# Copper yield from the disproportionation of Cu(hfac)L in a closed vessel

## 1. System and result

The reaction is

$$2\,\mathrm{Cu(hfac)L(g)}\rightleftharpoons \mathrm{Cu(s)}+\mathrm{Cu(hfac)_2(g)}+2\,\mathrm{L(g)}.\tag{1}$$

- hfac is the hexafluoroacetylacetonate anion, of charge −1. L is a neutral ligand, here trimethylphosphine, $\mathrm{P(CH_3)_3}$.
- Two Cu(I) atoms give one Cu(0) atom in the solid and one Cu(II) atom in the gas.
- Labels: A is the precursor Cu(hfac)L and B is $\mathrm{Cu(hfac)_2}$. Amounts $n_i$ are in moles, and $R$ is the gas constant.
- The standard state of a gas is the pure ideal gas at $p^\circ$ = 100 kPa. That of copper is the pure solid.

**Premises common to both routes**

- **C1.** The vessel is closed and rigid, of volume $V$, and is held at temperature $T$.
- **C2.** The initial gas is an amount $n_0$ of pure A, at pressure $P_0=n_0RT/V$. A copper surface is present from the start, and $n_{\mathrm{Cu}}$ counts the copper added to it.
- **C3.** A, B and L form an ideal gas mixture: $p_i=n_iRT/V$.
- **C4.** Copper is pure and is the sole bulk condensed phase. Its volume is set to zero.
- **C5.** No reaction occurs besides (1) and the steps that compose it.

**Definitions.** The reacted fraction $x$ and the copper yield $Y$ are

$$x=1-\frac{n_{\mathrm A}}{n_0},\qquad Y=\frac{n_{\mathrm{Cu}}}{n_0}.$$

Each molecule of A carries one copper atom, so $Y$ is the fraction of the supplied copper that ends as metal.

**Result to be derived.** In the final state

$$\boxed{K=\frac{P_0}{p^\circ}\,\frac{x^3}{2(1-x)^2},\qquad Y=\frac{x}{2}}\tag{2}$$

Here $K$ is the dimensionless equilibrium constant of (1), a function of $T$. The constant with the dimension of pressure is $K_p=Kp^\circ=P_0x^3/[2(1-x)^2]$.

**A lemma for both routes.** On $0<x<1$ define

$$g(x)=\frac{x^3}{(1-x)^2},\qquad \frac{d\ln g}{dx}=\frac3x+\frac{2}{1-x}=\frac{3-x}{x(1-x)}>0.\tag{3}$$

The function $g$ rises strictly from 0 to $\infty$. Hence $g(x)=\kappa$ has a single root in this interval for each $\kappa>0$, and the root rises with $\kappa$.

## 2. Route 1: minimum of the Helmholtz energy

**Further premises**

- **E1.** The final state is thermodynamic equilibrium. By the second law, a closed system at fixed $T$ and $V$ that exchanges no work then has the least Helmholtz energy $F$ among its accessible compositions.
- **E2.** The amounts and $F$ are sums of bulk terms. The copper surface holds no adsorbed matter and contributes no energy.

### Step 1. Composition

By C5 and E2 one variable, the extent of reaction $\xi$, fixes all amounts:

$$n_{\mathrm A}=n_0-2\xi,\qquad n_{\mathrm B}=n_{\mathrm{Cu}}=\xi,\qquad n_{\mathrm L}=2\xi.$$

The definition of $x$ gives $\xi=n_0x/2$. With C3:

| Species | Amount | Partial pressure |
|---|---|---|
| A | $n_0(1-x)$ | $P_0(1-x)$ |
| B | $n_0x/2$ | $P_0x/2$ |
| L | $n_0x$ | $P_0x$ |
| Cu(s) | $n_0x/2$ | none |

The last row is $Y=x/2$. It holds at each stage of the reaction, since no equilibrium condition has been used. The total pressure is the sum of the last column:

$$P=P_0\left(1+\frac x2\right).\tag{4}$$

### Step 2. Helmholtz energy

The chemical potentials are

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}\quad(i=\mathrm{A,B,L}),\qquad \mu_{\mathrm{Cu}}=\mu_{\mathrm{Cu}}^\circ(T).$$

Copper has no mixing term because it is pure, and no pressure term because its volume is zero (C4).

Use $F=G-PV$, with the Gibbs energy $G=\sum_i n_i\mu_i$ and $PV=RT\sum_{\rm gas}n_i$. The copper present at the start adds a constant, which is dropped:

$$F=\sum_{\rm gas}n_i\left[\mu_i^\circ+RT\left(\ln\frac{p_i}{p^\circ}-1\right)\right]+n_{\mathrm{Cu}}\mu^\circ_{\mathrm{Cu}}.$$

Define the standard reaction Gibbs energy and the equilibrium constant, per mole of (1) as written:

$$\Delta_rG^\circ=\mu^\circ_{\mathrm{Cu}}+\mu^\circ_{\mathrm B}+2\mu^\circ_{\mathrm L}-2\mu^\circ_{\mathrm A},\qquad K=\exp\left(-\frac{\Delta_rG^\circ}{RT}\right).\tag{5}$$

With the amounts of Step 1, the standard terms in $F$ add up to $n_0\mu^\circ_{\mathrm A}+(n_0x/2)\Delta_rG^\circ$. Put $\rho=P_0/p^\circ$ and $f=(F-n_0\mu^\circ_{\mathrm A})/(n_0RT)$. Then

$$f(x)=-\frac x2\ln K+(1-x)\big[\ln\big(\rho(1-x)\big)-1\big]+\frac x2\left[\ln\frac{\rho x}{2}-1\right]+x\big[\ln(\rho x)-1\big].\tag{6}$$

### Step 3. Slope

Each gas term has the form $u[\ln(\rho u)-1]$, whose derivative with respect to $u$ is $\ln(\rho u)$. For A, B and L the inner derivatives $du/dx$ are $-1$, $1/2$ and $1$. Therefore

$$f'(x)=-\frac12\ln K-\ln\big(\rho(1-x)\big)+\frac12\ln\frac{\rho x}{2}+\ln(\rho x).$$

Collect the logarithms:

$$f'(x)=\frac12\ln\frac{Q}{K},\qquad Q=\frac{p_{\mathrm B}\,p_{\mathrm L}^2}{p_{\mathrm A}^2\,p^\circ}=\frac{\rho\,x^3}{2(1-x)^2}.\tag{7}$$

One power of $\rho$ survives in the reaction quotient $Q$, because (1) turns two gas molecules into three.

### Step 4. Minimum

Since $Q=\rho g/2$, equation (3) gives

$$f''(x)=\frac{3-x}{2x(1-x)}>0.$$

- $f$ is strictly convex on $0<x<1$.
- $f'\to-\infty$ as $x\to0$: pure A lowers its Helmholtz energy by reacting, for any finite $K>0$.
- $f'\to+\infty$ as $x\to1$: the fully converted state lowers its Helmholtz energy by the reverse reaction.

The minimum therefore lies inside the interval, at the single zero of $f'$. There $Q=K$, so

$$K=\frac{P_0}{p^\circ}\,\frac{x^3}{2(1-x)^2}.$$

Together with $Y=x/2$ from Step 1, this is (2).

### Step 5. Depth of the minimum

Regrouping (6) gives

$$f(x)=x f'(x)+\ln\big(\rho(1-x)\big)-1-\frac x2,$$

and $f\to\ln\rho-1$ as $x\to0$. At the minimum $f'=0$. With $n_0RT=P_0V$, the change from the initial to the final state is

$$\Delta F=P_0V\left[\ln(1-x)-\frac x2\right].\tag{8}$$

Both terms are negative, so $\Delta F<0$ for either sign of $\Delta_rG^\circ$.

## 3. Route 2: final state of a surface mechanism

This route integrates the conservation laws of a set of rate equations and finds the state that their solution approaches. It uses no thermodynamic potential.

**Further premises**

- **M1.** The copper surface carries a fixed amount $n_s$ of equivalent sites, written $\ast$, all vacant at the start. Deposition renews the sites. The ratio of sites to precursor is $\sigma=n_s/n_0$.
- **M2.** The assumed mechanism has two reversible steps. Its intermediate I is adsorbed Cu(hfac), which occupies one site:

$$\mathrm A+\ast\rightleftharpoons \mathrm I+\mathrm L\qquad\text{(step a)},$$

$$2\,\mathrm I\rightleftharpoons \mathrm{Cu(s)}+\mathrm B+2\,\ast\qquad\text{(step b)}.$$

- **M3.** Both steps obey mass action, with sites occupied at random and a well-mixed gas. The four rate constants are positive and depend on $T$ but not on coverage.
- **M4.** The limit $\sigma\to0$ is taken at the end.

Twice step a plus step b is reaction (1).

### Step 1. Rate equations

Let $\theta$ be the fraction of sites occupied by I. The net rates per site of steps a and b are

$$r_1=k_1p_{\mathrm A}(1-\theta)-k_{-1}p_{\mathrm L}\theta,\qquad r_2=k_2\theta^2-k_{-2}p_{\mathrm B}(1-\theta)^2.\tag{9}$$

The solid has a fixed composition, so its part in the reverse of step b is contained in $k_{-2}$. With a dot for the time derivative,

$$\dot n_{\mathrm A}=-n_sr_1,\qquad \dot n_{\mathrm L}=n_sr_1,\qquad \dot n_{\mathrm B}=\dot n_{\mathrm{Cu}}=n_sr_2,\qquad \dot\theta=r_1-2r_2.$$

### Step 2. Constants of the motion

Three combinations have zero time derivative. The initial state fixes their values:

$$n_{\mathrm A}+n_{\mathrm L}=n_0,\qquad n_{\mathrm A}+n_s\theta+2n_{\mathrm B}=n_0,\qquad n_{\mathrm{Cu}}-n_{\mathrm B}=0.$$

The first counts L groups and the second counts hfac groups. Define $y=2n_{\mathrm B}/n_0$. Then

$$p_{\mathrm A}=P_0(1-x),\quad p_{\mathrm L}=P_0x,\quad p_{\mathrm B}=\frac{P_0y}{2},\quad y=x-\sigma\theta,\quad Y=\frac y2.\tag{10}$$

The difference $x-y$ is the fraction of the supplied copper that is held on the surface as I. Two independent variables remain:

$$\dot x=\sigma r_1,\qquad \dot y=2\sigma r_2,\qquad \theta=\frac{x-y}{\sigma}.\tag{11}$$

The physical region $D$ of the $(x,y)$ plane is the convex polygon $y\ge0$, $x\le1$, $0\le\theta\le1$. The motion starts at its corner $x=y=0$.

### Step 3. Stationary state

By (11) a stationary state has $r_1=0$ and $r_2=0$. The balance of each separate step thus follows from the rate equations of the closed vessel.

The extreme coverages are excluded:

- $\theta=1$ gives $r_2=k_2\ne0$.
- $\theta=0$ requires $x=1$ from $r_1=0$ and $y=0$ from $r_2=0$. This contradicts $y=x-\sigma\theta$.

So $0<\theta<1$. Then $r_2=0$ makes $p_{\mathrm B}$ positive, (10) makes $p_{\mathrm L}$ positive, and $r_1=0$ makes $p_{\mathrm A}$ positive.

Define $K_1=k_1/k_{-1}$, a pure number, and $K_2=k_2/k_{-2}$, a pressure. The two conditions read

$$\frac{\theta}{1-\theta}=K_1\frac{p_{\mathrm A}}{p_{\mathrm L}},\qquad \left(\frac{\theta}{1-\theta}\right)^2=\frac{p_{\mathrm B}}{K_2}.$$

Square the first and equate it to the second. The coverage drops out:

$$\frac{p_{\mathrm B}\,p_{\mathrm L}^2}{p_{\mathrm A}^2}=K_1^2K_2.\tag{12}$$

Insert the pressures (10) into (12) and into the first condition:

$$\frac{x^2(x-\sigma\theta)}{(1-x)^2}=\frac{2K_1^2K_2}{P_0},\qquad \theta=\frac{K_1(1-x)}{x+K_1(1-x)}.\tag{13}$$

As $x$ goes from 0 to 1, this $\theta$ falls from 1 to 0, so $x-\sigma\theta$ rises from $-\sigma$ to 1. Beyond the zero of $x-\sigma\theta$, the left side of the first equation rises strictly from 0 to $\infty$. There is therefore a single stationary state in $D$.

### Step 4. The stationary state is reached

The motion cannot leave $D$, as the rates on its edges show:

- on $y=0$, $r_2=k_2\theta^2\ge0$;
- on $x=1$, $r_1=-k_{-1}P_0\theta\le0$;
- on $\theta=0$, $\dot\theta=k_1p_{\mathrm A}+2k_{-2}p_{\mathrm B}\ge0$;
- on $\theta=1$, $\dot\theta=-k_{-1}p_{\mathrm L}-2k_2<0$.

Regard $r_1$ as a function of $x$ and $\theta$, and $r_2$ as a function of $y$ and $\theta$. Define

$$a_1=-\frac{\partial r_1}{\partial x}=P_0\big[k_1(1-\theta)+k_{-1}\theta\big],\qquad b_1=-\frac{\partial r_1}{\partial\theta}=k_1p_{\mathrm A}+k_{-1}p_{\mathrm L},$$

$$a_2=-\frac{\partial r_2}{\partial y}=\frac12k_{-2}P_0(1-\theta)^2,\qquad b_2=\frac{\partial r_2}{\partial\theta}=2k_2\theta+2k_{-2}p_{\mathrm B}(1-\theta).$$

In $D$, $a_1$ and $b_1$ are positive, and $a_2$ and $b_2$ are non-negative. At the stationary state all four are positive. The chain rule with $\theta=(x-y)/\sigma$ gives the Jacobian of (11):

$$J=\begin{pmatrix}-\sigma a_1-b_1 & b_1\\ 2b_2 & -2\sigma a_2-2b_2\end{pmatrix},\qquad \det J=2\sigma\,(\sigma a_1a_2+a_1b_2+a_2b_1).$$

- At the stationary state the trace is negative and the determinant is positive. Both eigenvalues have negative real parts, so the state is asymptotically stable.
- The trace is negative throughout the simply connected region $D$. By Bendixson's criterion, $D$ contains no closed orbit.
- By the Poincaré–Bendixson theorem, the limit set of a smooth planar motion confined to a closed bounded region is a closed orbit or contains a stationary point.

The closed orbit is excluded and the single stationary point attracts its neighbourhood. The motion therefore converges to the solution of (13).

### Step 5. Limit of few sites

Let $x_0$ be the root of $g(x_0)=2K_1^2K_2/P_0$. In the stationary state $0<y<x<1$. Since $x^2/(1-x)^2$ rises with $x$,

$$g(y)<\frac{x^2y}{(1-x)^2}<g(x).$$

By (13) the middle term is $g(x_0)$. The lemma then gives $y<x_0<x$. With $x-y=\sigma\theta<\sigma$ and $Y=y/2$,

$$0<x-x_0<\sigma,\qquad 0<\frac{x_0}{2}-Y<\frac\sigma2.\tag{14}$$

As $\sigma\to0$, therefore, $x\to x_0$ and $Y\to x_0/2$. In this limit

$$\frac{K_1^2K_2}{p^\circ}=\frac{P_0}{p^\circ}\,\frac{x^3}{2(1-x)^2},\qquad Y=\frac x2.$$

This is (2), with the constant

$$K=\frac{K_1^2K_2}{p^\circ}=\frac{k_1^2\,k_2}{k_{-1}^2\,k_{-2}\,p^\circ}.\tag{15}$$

## 4. Consequences of the result

**One parameter.** Equation (2) is the cubic

$$x^3=\kappa(1-x)^2,\qquad \kappa=\frac{2Kp^\circ}{P_0}.\tag{16}$$

Its root lies in $0<x<1$, so $0<Y<1/2$. Since $g(1/2)=1/2$, more than half of the precursor reacts when $P_0<4Kp^\circ$.

**Limits.** For small $\kappa$, iterate $x=\kappa^{1/3}(1-x)^{2/3}$ from $x=0$. For large $\kappa$, iterate $1-x=\kappa^{-1/2}x^{3/2}$ from $x=1$. The results are

$$x=\kappa^{1/3}-\tfrac23\kappa^{2/3}+O(\kappa),\qquad 1-x=\kappa^{-1/2}-\tfrac32\kappa^{-1}+O(\kappa^{-3/2}).$$

The yield tends to 1/2 as $P_0\to0$ and falls as $P_0^{-1/3}$ when $\kappa\to0$.

**Initial pressure.** At fixed $T$, $d\ln\kappa=-d\ln P_0$. At fixed $V$ the deposit is $n_{\mathrm{Cu}}=P_0Vx/(2RT)$. Equation (3) then gives

$$\frac{dx}{d\ln P_0}=-\frac{x(1-x)}{3-x}<0,\qquad \frac{d\ln n_{\mathrm{Cu}}}{d\ln P_0}=1-\frac{1-x}{3-x}=\frac{2}{3-x}>0.$$

A larger charge of precursor deposits more copper at a lower yield.

**Pressure rise.** By (4), $Y=P/P_0-1$. The initial and final pressures thus determine both the yield and the constant:

$$K=\frac{P_0}{p^\circ}\,\frac{4Y^3}{(1-2Y)^2}.$$

## 5. Model numbers for L = trimethylphosphine at 480 K

Take an assumed standard reaction Gibbs energy $\Delta_rG^\circ$ = 30 kJ/mol. All results of this section belong to the model with this parameter and are not data on the real compound.

Equation (5) gives $K$ = 5.44 × 10⁻⁴, or $K_p$ = 54.4 Pa. For a vessel of 1000 cm³, the roots of (16) are:

| $P_0$ (Pa) | $\kappa$ | $x$ | $Y$ | $P$ (Pa) | $n_{\mathrm{Cu}}$ (mol) |
|---|---|---|---|---|---|
| 1 | 109 | 0.916 | 0.458 | 1.46 | 1.15 × 10⁻⁷ |
| 10 | 10.9 | 0.788 | 0.394 | 13.9 | 9.87 × 10⁻⁷ |
| 100 | 1.09 | 0.578 | 0.289 | 129 | 7.25 × 10⁻⁶ |
| 1000 | 0.109 | 0.356 | 0.178 | 1180 | 4.46 × 10⁻⁵ |

Half of the precursor reacts at $P_0$ = 217 Pa. A reacted fraction of at least 0.9, that is, a yield of at least 0.45, requires $P_0$ of at most 1.49 Pa.

The reacted fraction and the copper yield both fall slowly, over many decades of initial pressure, as the plot of the root of (16) at $T$ = 480 K and $\Delta_rG^\circ$ = 30 kJ/mol shows. At low $P_0$ almost all of the precursor reacts, yet the yield only approaches its ceiling of 1/2. The curve of $x$ passes through 1/2 at $P_0=4K_p$, and far above this pressure both curves fall as $P_0^{-1/3}$.

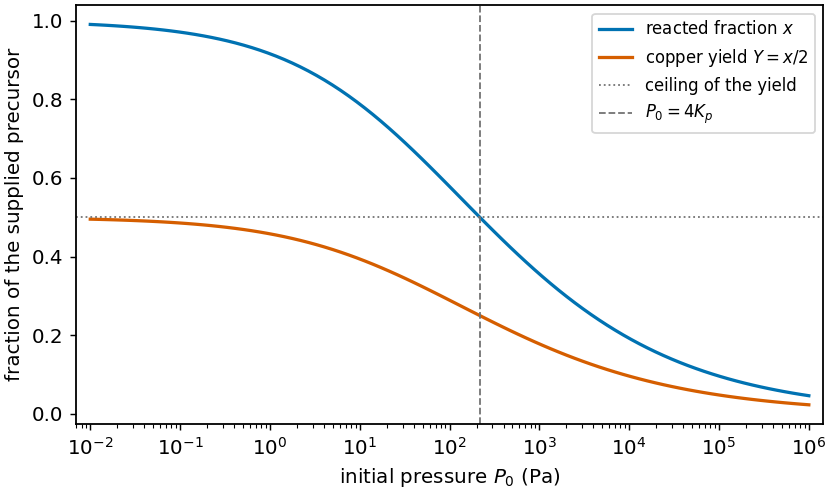

**Route 1 at $P_0$ = 100 Pa.** The minimum of (6) lies at $x$ = 0.5783, with $Y$ = 0.2891. More than half of the precursor reacts although $\Delta_rG^\circ$ is positive. By (8), $\Delta F$ = −0.115 J.

**Route 2 at the same pressure.** Take the assumed values $K_1$ = 2 and $\sigma$ = 0.01. The same $K$ in (15) requires $K_2$ = 13.6 Pa. Equation (13) gives $\theta$ = 0.592 and $x$ = 0.5793, and (10) gives $Y$ = 0.2867. The reacted fraction exceeds that of route 1 by 0.0010, and the yield falls short by 0.0024. Both differences lie within the bounds (14).

## 6. What each route assumes

**Both routes** rest on C1–C5.

- The fixed volume and the ideal gas law (C1, C3) make each partial pressure proportional to its amount, with the same factor $P_0/n_0$ throughout the reaction.
- The pure initial charge (C2) ties the amounts of both gaseous products to $x$. This gives the power $x^3$: one factor from B and two from L.
- The pure solid (C4) keeps the amount of copper out of the final condition. The absence of other condensed phases keeps A, B and L in the gas.
- The absence of other reactions (C5) makes each deposited copper atom come with one molecule of B. This sets the ceiling of 1/2 on the yield.

**Route 1** adds E1 and E2. It assumes that equilibrium is reached and that the surface stores no matter. It needs the chemical potentials of ideal gases and of a pure solid, and no mechanism or rate law. Its conclusion therefore holds for any mechanism that meets these premises. It identifies $K$ with $\exp(-\Delta_rG^\circ/RT)$.

**Route 2** adds M1–M4. It assumes a particular pair of reversible steps, mass-action rates and a fixed number of equivalent sites. It does not use the second law, and it proves that the final state is reached. It includes matter stored on the surface, whose effect is bounded by (14) and vanishes under M4. It gives $K$ as a ratio of rate constants.

**Joining the routes** takes one more premise: the stationary state of the mechanism is the thermodynamic equilibrium state. For $\sigma\to0$ both routes then have the same $x$ at the same $P_0$, and (5) and (15) give

$$\frac{k_1^2\,k_2}{k_{-1}^2\,k_{-2}}=p^\circ\exp\left(-\frac{\Delta_rG^\circ}{RT}\right).$$

This is one constraint on four rate constants. Any choice of them that satisfies it gives the reacted fraction and the copper yield of (2).